# Zener voltage: temperature coefficient and slope

At fixed current, the total voltage across an abrupt tunnelling junction scales as the cube of the band gap once the prefactor of the current is held constant. A gap that shrinks on heating therefore lowers the Zener voltage. This page derives that law, the logarithmic slope of the current, the correction from a field-dependent prefactor, and the condition under which carrier multiplication cancels the temperature coefficient.

## Conventions

- $q>0$ is the elementary charge. $E_g$ is an energy.
- $V>0$ is the magnitude of the reverse voltage. The Zener voltage $V_Z$ is the value of $V$ at a chosen test current $I_Z$.
- $V_{bi}>0$ is the built-in voltage, and $U=V+V_{bi}$ is the total potential drop across the junction.
- $F$ is the magnitude of the electric field, and $F_m$ is its largest value, reached at the metallurgical plane.
- $\varepsilon$ is the static permittivity, relative constant times $\varepsilon_0$.
- $N_A$ and $N_D$ are the ionised dopings, and $N^*=N_AN_D/(N_A+N_D)$.
- A prime on $E_g$ denotes its derivative with respect to temperature, $E_g'=dE_g/dT$.

## Premises

1. The junction is abrupt, both sides are uniformly doped, and the depletion approximation holds. $\varepsilon$ and $N^*$ do not depend on temperature.
2. Along the tunnelling path the field is set equal to $F_m$.
3. The band edges lie at different wave vectors. A phonon supplies the difference in crystal momentum. Its energy is set to zero, and its coupling strength does not depend on its wave vector.
4. Both bands are parabolic and isotropic in the gap, with masses $m_v$ and $m_c$ that do not depend on temperature. The WKB form of the envelope functions is used.
5. The tunnelling current is
$$I_T=C\,F_m^{\,p}\,e^{-B/F_m},$$
with $C$ and $p\ge 0$ independent of voltage and temperature. The next but one section derives $B$.
6. The series resistance is zero, and the whole junction is at one temperature $T$.

## Step 1: from voltage to peak field

Let the depleted regions have widths $x_p$ and $x_n$. Gauss's law gives a field that rises linearly from zero at each outer edge to $F_m$ at the metallurgical plane:

$$F_m=\frac{qN_Ax_p}{\varepsilon}=\frac{qN_Dx_n}{\varepsilon}.$$

The total width is therefore

$$W=x_p+x_n=\frac{\varepsilon F_m}{q}\left(\frac1{N_A}+\frac1{N_D}\right)=\frac{\varepsilon F_m}{qN^*}.$$

The potential drop is the area under the triangular field profile, $U=F_mW/2$. Hence

$$U=V+V_{bi}=\frac{\varepsilon F_m^2}{2qN^*}.\tag{1}$$

Since $\varepsilon$ and $N^*$ are constant, the logarithmic differential of (1) is

$$\frac{dU}{U}=2\,\frac{dF_m}{F_m}.\tag{2}$$

A relative change of the field thus costs twice that relative change of the total voltage.

## Step 2: the tunnelling exponent

### The barrier

Let $x$ run from the p side to the n side. In reverse bias the band edges fall along $x$. An electron of energy $E$ leaves the valence band at $x=0$, where the valence edge equals $E$. Farther on, it lies above the valence edge by

$$u=qFx,$$

and below the conduction edge by $E_g-u$. It reaches the conduction band when $u=E_g$, so the path length is

$$\ell=\frac{E_g}{qF}.$$

Between these points the envelope functions are evanescent. For zero transverse wave vector, their decay constants are

$$\kappa_v(u)=\frac{\sqrt{2m_vu}}{\hbar},\qquad
\kappa_c(u)=\frac{\sqrt{2m_c(E_g-u)}}{\hbar}.$$

A transverse wave vector $k_\perp$ adds $k_\perp^2$ to $\kappa^2$ in the band concerned and so makes the decay faster. The smallest exponent belongs to $k_\perp=0$ in both bands.

### Where the phonon acts

The valence envelope decays to the right of $x=0$, and the conduction envelope decays to the left of $x=\ell$. At a point $x$ inside the barrier their product contains the factor $e^{-S}$, where, with $dx=du/(qF)$,

$$S(u)=\frac1{qF}\left[\int_0^u\kappa_v(w)\,dw+\int_u^{E_g}\kappa_c(w)\,dw\right].$$

The golden rule contains the squared matrix element, summed over the phonon wave-vector component along $x$. By premise 3 the coupling is the same for each component, so Parseval's theorem turns this sum into an integral over position. Its integrand is proportional to $|\psi_c|^2|\psi_v|^2$ and contains $e^{-2S}$. The exponent of the rate is therefore set by the minimum of $S$:

$$\frac{dS}{du}=\frac{\kappa_v(u)-\kappa_c(u)}{qF}=0.$$

As $u$ grows, $\kappa_v$ rises and $\kappa_c$ falls. The stationary point is thus a minimum, and it is the sole one. Equality of the decay constants means $m_vu_s=m_c(E_g-u_s)$, or

$$u_s=\frac{m_c}{m_c+m_v}E_g.$$

With the reduced mass $m_r=m_cm_v/(m_c+m_v)$, both sides of the equality take the value

$$m_vu_s=m_c(E_g-u_s)=m_rE_g.$$

### The integral

Each of the two integrals is elementary:

$$S(u_s)=\frac{2}{3\hbar qF}\left[\sqrt{2m_vu_s}\,u_s+\sqrt{2m_c(E_g-u_s)}\,(E_g-u_s)\right].$$

Both square roots equal $\sqrt{2m_rE_g}$, and the remaining factors add up to $E_g$. Thus

$$S(u_s)=\frac{2\sqrt{2m_r}\,E_g^{3/2}}{3\hbar qF}.$$

Doubling this and setting $F=F_m$ gives the exponent $2S=B/F_m$ with

$$B=\frac{4\sqrt{2m_r}\,E_g^{3/2}}{3\hbar q}.\tag{3}$$

### Why the power is three halves

The power of the gap follows from scaling. Suppose that a decay constant has the form $\kappa=\hbar^{-1}\sqrt{2mE_g}\,f(u/E_g)$ with a fixed function $f$. With $t=u/E_g$,

$$2\int_0^\ell\kappa\,dx=\frac{2\sqrt{2m}\,E_g^{3/2}}{\hbar qF}\int_0^1f(t)\,dt.$$

One factor $\sqrt{E_g}$ comes from the decay constant and one factor $E_g$ from the path length. For a direct gap with the symmetric two-band form $f=\sqrt{t(1-t)}$, the last integral is $\pi/8$. The numerical factor in $B$ then differs from that in (3), but the power $3/2$ is the same.

With temperature-independent masses, (3) gives

$$\frac{d\ln B}{dT}=\frac32\,\frac{d\ln E_g}{dT}.\tag{4}$$

## Step 3: slope at fixed temperature

Define the dimensionless exponent

$$b=\frac{B}{F_m}.$$

The logarithm of the current in premise 5 is $\ln I_T=\ln C+p\ln F_m-B/F_m$. Its total differential is

$$d\ln I_T=(p+b)\,\frac{dF_m}{F_m}-b\,\frac{dB}{B}.\tag{5}$$

At fixed temperature $dB=0$ and $dV=dU$. Equation (2) then gives $dF_m/F_m=dV/(2U)$, and the slope is

$$s_T\equiv\left(\frac{\partial\ln I_T}{\partial V}\right)_T=\frac{b+p}{2(V+V_{bi})}.\tag{6}$$

In the limit $p/b\to0$ this becomes

$$s_T\to\frac{B}{2F_m(V+V_{bi})}.$$

The differential resistance at the test current follows from $dI_T/dV=I_Ts_T$:

$$r=\frac{dV}{dI_T}=\frac1{I_Zs_T}.$$

## Step 4: temperature coefficient at fixed current

Set $d\ln I_T=0$ in (5) and insert (4):

$$\frac{d\ln F_m}{dT}=\frac{b}{b+p}\,\frac{d\ln B}{dT}
=\frac32\,\frac{b}{b+p}\,\frac{d\ln E_g}{dT}.$$

Equation (2) doubles this to give the change of the total voltage:

$$\boxed{\left(\frac{d(V_Z+V_{bi})}{dT}\right)_{I_T}=3\,\frac{b}{b+p}\,(V_Z+V_{bi})\,\frac{d\ln E_g}{dT}}\tag{7}$$

For $p/b\to0$ the factor $b/(b+p)$ tends to 1. Fixed current then means fixed $E_g^{3/2}/F_m$, and the coefficient is

$$\frac{d(V_Z+V_{bi})}{dT}\to3(V_Z+V_{bi})\frac{d\ln E_g}{dT}.$$

For $p=0$ this integrates to the cube law

$$\frac{U(T_2)}{U(T_1)}=\left[\frac{E_g(T_2)}{E_g(T_1)}\right]^3.$$

The factor 3 is the product of the power $3/2$ in the tunnelling exponent and the power 2 that links total voltage to peak field. With $E_g'<0$, the right-hand side of (7) is negative.

A prefactor that grows with field reduces the magnitude of the coefficient. When the gap shrinks, the field must fall to hold the current. With $p>0$ the falling field also lowers the prefactor, so a smaller fall is enough.

### From total voltage to terminal voltage

A voltmeter reads $V_Z=U-V_{bi}$, so

$$\frac{dV_Z}{dT}=\frac{dU}{dT}-\frac{dV_{bi}}{dT}.\tag{8}$$

To close this relation, add a premise for heavy doping: the Fermi level lies at the valence edge on the p side and at the conduction edge on the n side, at each temperature considered. The equilibrium band bending is then the full gap:

$$qV_{bi}=E_g,\qquad \frac{dV_{bi}}{dT}=\frac{E_g'}{q}.$$

Insertion into (7) and (8) gives

$$c_T\equiv\left(\frac{\partial V}{\partial T}\right)_{I_T}=\frac{E_g'}{q}\left[3\,\frac{b}{b+p}\left(1+\frac{qV_Z}{E_g}\right)-1\right].\tag{9}$$

For $V_Z>0$ and $b\ge p/2$ the factor $b/(b+p)$ is at least $1/3$, so the bracket is positive. The terminal coefficient then has the sign of $E_g'$. For $p/b\to0$ the bracket becomes $2+3qV_Z/E_g$.

## Step 5: competition with carrier multiplication

Now let the tunnelling current be multiplied by impact ionisation. The premises for this step are:

- The terminal current is $I=M(V,T)\,I_T(V,T)$.
- At fixed temperature $M$ rises with voltage, so $s_M=(\partial\ln M/\partial V)_T>0$.
- At fixed voltage $M$ falls with temperature, $(\partial\ln M/\partial T)_V<0$.

The voltage that keeps $M$ fixed has the temperature coefficient

$$c_M=\left(\frac{\partial V}{\partial T}\right)_M=-\frac{(\partial\ln M/\partial T)_V}{s_M}>0.$$

The same rule for implicit derivatives gives $(\partial\ln I_T/\partial T)_V=-s_Tc_T$. At fixed terminal current the changes of $\ln I_T$ and $\ln M$ add up to zero:

$$(s_T+s_M)\,dV-(s_Tc_T+s_Mc_M)\,dT=0.$$

Hence

$$\left(\frac{\partial V}{\partial T}\right)_I=\frac{s_Tc_T+s_Mc_M}{s_T+s_M}.\tag{10}$$

The measured coefficient is the mean of the two separate coefficients, weighted by the logarithmic slopes. When $c_T<0$, the two terms in the numerator oppose each other, and the coefficient vanishes when

$$s_Mc_M=s_T|c_T|.\tag{11}$$

Equivalently, at fixed voltage the relative fall of $M$ per kelvin equals the relative rise of $I_T$ per kelvin. The null voltage is the operating voltage at which this balance holds. It depends on the slopes and coefficients of both processes, so the ratio $qV_Z/E_g$ alone does not fix it.

## Illustration: a 3.3 V silicon Zener diode

Take $V_Z=$ 3.3 V at a test current of 5 mA and a temperature of 300 K, with $M=1$. The compiled values for silicon are a fundamental gap of 1.12 eV (Wing 2021), a direct gap of 3.35 eV (Tiago 2004) and a static dielectric constant of 11.7 (Ioffe Institute). The fundamental gap is smaller than the direct gap, so the band edges lie at different wave vectors, as premise 3 requires.

The other parameters are assumed:

- reduced doping $N^*=$ 3 × 10¹⁸ cm⁻³
- masses $m_c=$ 0.2 $m_e$ and $m_v=$ 0.2 $m_e$, where $m_e$ is the free-electron mass
- prefactor power $p=$ 2.5
- gap derivative $E_g'=$ −0.25 meV/K

The results below therefore belong to this model diode. The given pair of test current and Zener voltage fixes the constant $C$, which does not enter the coefficients.

**Field.** The heavy-doping premise gives $V_{bi}=E_g/q=$ 1.12 V and $U=$ 4.42 V. Equation (1) yields $F_m=$ 2.03 MV/cm, and the depletion width is $W=2U/F_m=$ 43.6 nm. The tunnelling path is $\ell=$ 5.53 nm long, which is 12.7 % of $W$.

**Exponent.** The reduced mass is 0.100 $m_e$. Equation (3) gives $B=$ 25.6 MV/cm, hence $b=B/F_m=$ 12.6. This exceeds $p$, and the factor $b/(b+p)$ is 0.835.

**Coefficients.** The table compares the limit $p/b\to0$ with the assumed prefactor power. Both columns use the same $F_m$ and $B$.

| Quantity | Limit $p/b\to0$ | With $p=$ 2.5 |
|---|---:|---:|
| $d(V_Z+V_{bi})/dT$ in mV/K | −2.96 | −2.47 |
| $dV_Z/dT$ in mV/K | −2.71 | −2.22 |
| $d\ln I_T/dV$ in 1/V | 1.43 | 1.71 |
| Differential resistance in Ω | 140 | 117 |

The built-in voltage changes by −0.250 mV/K. Subtracting this negative term makes the terminal coefficient less negative than the coefficient of the total voltage.

$V_Z$ is varied in the plot of the terminal coefficient $dV_Z/dT$, with $N^*=$ 3 × 10¹⁸ cm⁻³, $E_g=$ 1.12 eV, $E_g'=$ −0.25 meV/K and the masses held fixed. Both curves become more negative as $V_Z$ rises. The curve for $p=$ 2.5 stays closer to zero than the limit $p/b\to0$, and the gap between them widens with voltage.

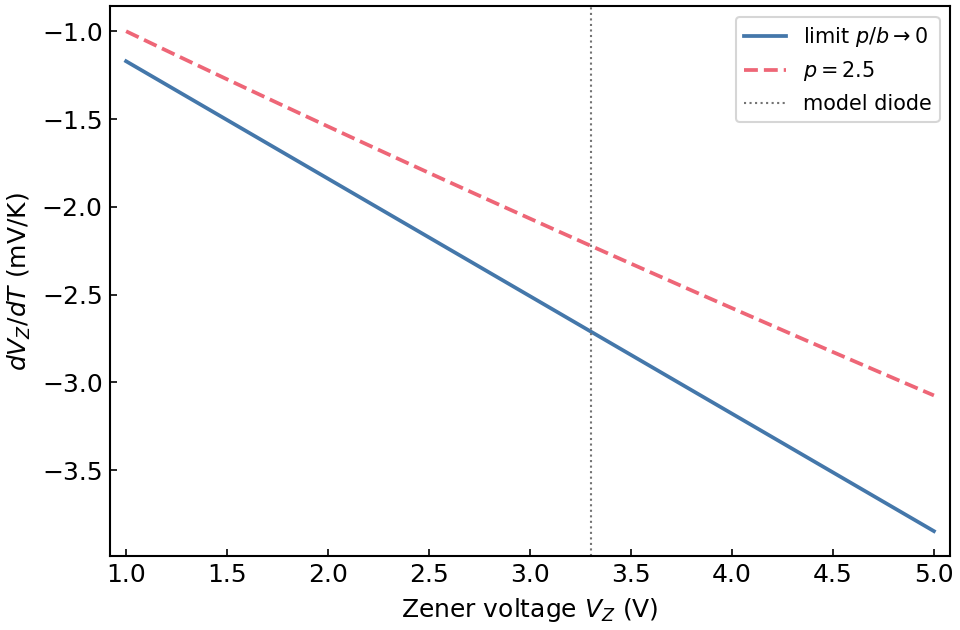

**Balance with multiplication.** With the assumed $p$, the tunnelling current at fixed terminal voltage rises by $s_T|c_T|=$ 0.380 % per kelvin. By (11), a multiplication factor that cancelled the temperature coefficient at this operating point would have to fall by the same percentage per kelvin. With $M=1$ there is no such compensation, and the model diode has $dV_Z/dT=$ −2.22 mV/K.